Spin-diffusion length and magnetoresistance of a Co2MnSi/Ag/Co2MnSi read sensor

1. Model and conventions

A read sensor carries a current density J along z, perpendicular to its layers: Co2MnSi of thickness t_F = 5 nm, Ag of thickness t_N = 5 nm, and a second Co2MnSi layer like the first. The magnetisations are parallel (P) or antiparallel (AP). We want the change of resistance times area, ΔAR = AR_AP − AR_P.

Transport is diffusive and linear. Each spin s = ↑, ↓ along a fixed axis forms a channel with voltage V_s = −μ_s/e, where μ_s is its electrochemical potential. Spins flip inside the layers but not at the interfaces. The outer contacts are assumed to equalise the channels, so V_↑ = V_↓ on the two outer faces.

Let p = +1 where ↑ is the majority spin and p = −1 where ↓ is. The Valet-Fert convention for resistivities and interface resistances times area is

ρ_↑ = 2ρ*(1 − pβ), ρ_↓ = 2ρ*(1 + pβ)
r_↑ = 2r_b*(1 − pγ), r_↓ = 2r_b*(1 + pγ)

In the spacer β = 0. At an interface, p belongs to the adjoining magnet.

Ohm's law and spin flips give, for each channel,

J_s = −(1/ρ_s) dV_s/dz
dJ_s/dz = −G (V_s − V_−s)

Charge conservation demands the same flip conductance per volume, G, in both lines. Define the channel length by l_s² = 1/(Gρ_s). With 1/ρ_s = e²N_s D_s and G = e²N_s/τ_s, this is l_s² = D_s τ_s. Here N_s is the density of states, D_s the diffusion constant and τ_s the time for escape from s to the opposite spin.

The parameters of the model sensor are all assumed:

- magnet: ρ_F* = 100 μΩ cm, β = 0.8, minority channel length 3 nm
- spacer: ρ_N* = 2.00 μΩ cm, length 150 nm in each channel
- interfaces: r_b* = 0.500 mΩ μm², γ = 0.7

Since ρ_s l_s² is the same for both spins, the majority channel length in the magnet is √[(1 + β)/(1 − β)] times the minority one, or 9.00 nm.

2. Wrong attempt

This attempt is wrong; its answer must not be used.

Line 1. Eliminating J_s gives d²V_s/dz² = (V_s − V_−s)/l_s².

Line 2. The difference ΔV = V_↑ − V_↓ belongs to both channels, so its decay rate is taken as their mean:

1/l_sf² = ½ (1/l_↑² + 1/l_↓²) [wrong]

Line 3. This gives l_F = 4.02 nm in the magnet and l_N = 150 nm in the spacer.

Line 4. These lengths go into the layer solution, which section 5 derives for any decay lengths:

ΔAR = 2S² [1/(K_F + r_b* + K_P) − 1/(K_F + r_b* + K_AP)]

with S = βK_F + γr_b* and

K_F = ρ_F* l_F tanh(t_F/l_F)
K_P = ρ_N* l_N tanh(t_N/2l_N)
K_AP = ρ_N* l_N coth(t_N/2l_N)

Wrong answer: ΔAR = 4.68 mΩ μm².

3. The symptom

Count spins. Let a magnet fill z > 0, inject a pure spin current at z = 0, and let the net charge current vanish. The attempt predicts ΔV = ΔV₀ exp(−z/l_sf).

With J_↑ = −J_↓, Ohm's law gives dΔV/dz = −½(ρ_↑ + ρ_↓)(J_↑ − J_↓). Because ρ_↑ + ρ_↓ = 4ρ*, the spin current delivered at z = 0 is

delivered: J_↑ − J_↓ = ΔV₀/(2ρ* l_sf)

The flip law gives d(J_↑ − J_↓)/dz = −2GΔV. Integrated over the magnet, the loss is

flipped: 2GΔV₀ l_sf

Their ratio is

flipped/delivered = 4Gρ* l_sf² = l_sf² (1/l_↑² + 1/l_↓²)

In a steady state it must equal 1. The averaged length makes it 2: the magnet would destroy twice the spin current that enters it.

4. The faulty line

Line 1 is sound. Line 2 replaces a subtraction by a mean. Written out, line 1 reads

d²V_↑/dz² = +ΔV/l_↑²
d²V_↓/dz² = −ΔV/l_↓²

Subtracting the second from the first turns the minus sign into a plus:

d²ΔV/dz² = ΔV/l_sf², 1/l_sf² = 1/l_↑² + 1/l_↓²

The spin accumulation Δμ = −eΔV obeys the same equation. Both channels relax the difference, one by falling and the other by rising, so their rates add. Hence l_sf is shorter than either channel length. The averaged value for the magnet breaks this rule: 4.02 nm exceeds the minority length of 3 nm.

The mended lengths are l_F = 2.85 nm and l_N = 106 nm, each smaller than its averaged counterpart by the factor √2.

5. Mended derivation

Step 1: reduced equations. Let j = (J_↑ − J_↓)/J be the current polarisation, u = ΔV/(2J), and V = (V_↑ + V_↓)/2. The difference and the mean of the two Ohm's laws give

(a) du/dz = −ρ*(j − pβ)
(b) −(1/J) dV/dz = ρ*(1 − pβj)

Across an interface j is continuous, u drops by r_b*(j − pγ), and V/J drops by r_b*(1 − pγj). From section 4, d²u/dz² = u/l_sf².

Step 2: symmetry. In the P state, a mirror in the spacer's mid-plane restores the sensor but reverses the current. By linearity u is therefore odd about that plane. In the AP state the mirror must be followed by an exchange of spins, which adds another sign, so u is even.

Step 3: left magnet, p = +1. With u = 0 on the outer face and u = a at the interface, u varies as sinh(ζ/l_F), where ζ is the distance from the outer face. Equation (a) then gives the polarisation j₀ at the interface:

j₀ = β − a/K_F

Step 4: spacer. The odd solution is a sinh and the even one a cosh. By equation (a) with β = 0, the value of u on the left face of the spacer is K j₀, where K = K_P in the P state and K = K_AP in the AP state.

Step 5: matching. The interface condition a − Kj₀ = r_b*(j₀ − γ), with a = K_F(β − j₀), yields

j₀ = S/(K_F + r_b* + K)

Step 6: resistance. In the left magnet, (a) turns (b) into ρ_F*(1 − β²) + β du/dz, which integrates to ρ_F*(1 − β²)t_F + βa. Add the interface, r_b*(1 − γj₀), and half the spacer. The right half contributes equally by symmetry, so

AR = 2[ρ_F*(1 − β²)t_F + ρ_N* t_N/2 + r_b* + β²K_F − S²/(K_F + r_b* + K)]

The last term alone differs between P and AP. Subtraction gives the formula for ΔAR quoted in line 4.

6. Two limits

Single interface. Set r_b* = 0 and let both layers become much thicker than their spin-diffusion lengths. Then K_F → r_F = ρ_F* l_F and K → r_N = ρ_N* l_N. Beyond the ohmic terms, each half of the sensor retains

β²r_F − β²r_F²/(r_F + r_N) = β² r_F r_N/(r_F + r_N)

This is the spin-coupled resistance times area of one F/N interface. The slip multiplies both r_F and r_N by √2, and hence this result too.

Series resistors. Now hold the thicknesses and resistances fixed and let both spin-diffusion lengths grow without bound. Then K_F → ρ_F* t_F, K_P → ρ_N* t_N/2, and K_AP → ∞. With d_F = 2t_F for the total magnet thickness,

AR_AP = ρ_F* d_F + ρ_N* t_N + 2r_b*
AR_AP − AR_P = (βρ_F* d_F + 2γr_b*)²/AR_AP

These are the values for two independent spin channels in parallel, each a chain of series resistors.

Next join M such cells magnet to magnet, with like magnetisations at each joint. At a joint u = 0 on both sides, and symmetry makes j equal there, so the cell solutions fit together. The stack is a multilayer of M bilayers whose inner magnets have thickness d_F, with half-thickness magnets at the two ends. Its resistance is M times that of one cell:

AR_AP = M(ρ_F* d_F + ρ_N* t_N + 2r_b*)
√[AR_AP(AR_AP − AR_P)] = M(βρ_F* d_F + 2γr_b*)

No spin-diffusion length survives in these two lines. A check made in the series-resistor limit therefore cannot reveal the slip.

7. Size of the error in the sensor

The mended lengths give the following results for the model sensor. Areas times resistances are in mΩ μm².

AR_P: mended 4.28; wrong 4.28
AR_AP: mended 8.00; wrong 8.96
ΔAR: mended 3.72; wrong 4.68
ΔAR/AR_P: mended 86.9 %; wrong 109 %

The correct answer is ΔAR = 3.72 mΩ μm². The slip overstates it by 0.957 mΩ μm², or 25.7 %.

The series-resistor formula would give 6.82 mΩ μm² for the same sensor. Its premise is not met here, because t_F = 5 nm is larger than l_F = 2.85 nm. The full layer solution is needed, and with it the sum 1/l_↑² + 1/l_↓².

Magnet thickness t_F is varied in the plot of ΔAR, with t_N = 5 nm and the other parameters of the model sensor held fixed. For t_F well below the mended l_F the three results nearly coincide, so thin magnets hide the slip. In thicker magnets the series-resistor formula keeps rising, while both layer solutions level off, the one with the wrong lengths at too high a value.

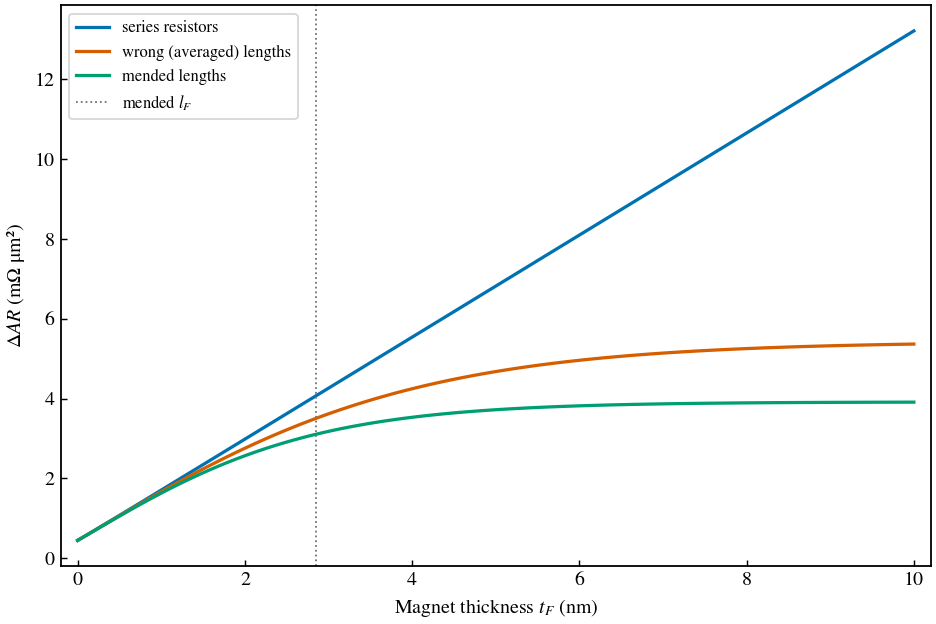

